# Choose the gain of a snapback clamp

A grounded-gate n-channel clamp must hold at least 6.7 V after snapback, yet drop no more than 8.3 V at 8.8 mA/µm. Layout can set the current gain $\beta$ of its parasitic npn. Which gain do you choose? The compact model behind the curves is isothermal and keeps $\beta$ constant along each curve.

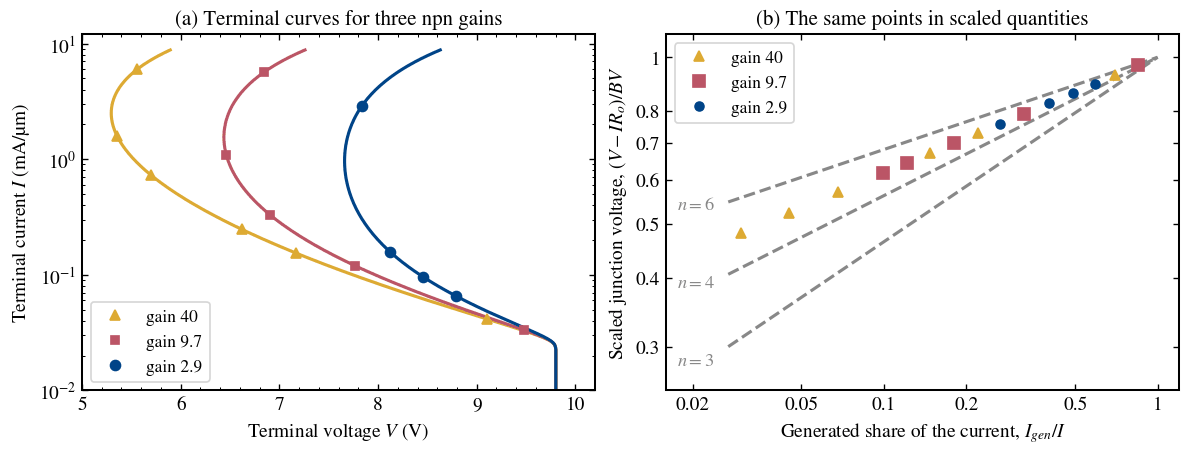

## Recover the exponent

In (a), the red curve bends back below the floor, while the blue one ends above the ceiling. The choice lies between their gains, but interpolation needs the avalanche law.

With junction breakdown voltage $BV=9.8$ V and series resistance $R_o=140$ Ω µm, that law is

$$\frac{I_{gen}}{I}=\left(\frac{V-IR_o}{BV}\right)^n .$$

Here $I_{gen}$ is the avalanche-generated part of the terminal current $I$. All three colours in (b) follow one line through (1, 1), so one $n$ serves every gain. Read the height $y$ of the leftmost triangle, at $x=0.03$, where the guide lines are widest apart. Then $n=\ln x/\ln y$ gives about 4.8.

## Set the gain

At high current, nearly all the generated current feeds the npn base, so its share tends to $1/(1+\beta)$:

$$V\approx BV(1+\beta)^{-1/n}+IR_o .$$

**Choose $\beta=4.9$.** The first term is 6.77 V. The substrate path only raises the generated share, and $IR_o$ only adds voltage, so the whole snapback branch stays above this value. At 8.8 mA/µm, $IR_o=1.23$ V brings the estimate to 8.00 V.

The exponent decides the matter: for the same gain, $n=6$ would give 8.52 V and break the ceiling.

The full model gives a minimum of 7.12 V and 8.03 V at 8.8 mA/µm. **The margins are 0.42 V above the floor and 0.27 V below the ceiling.** Self-heating or a gain that changes with current must fit within them.

Time and hardware: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
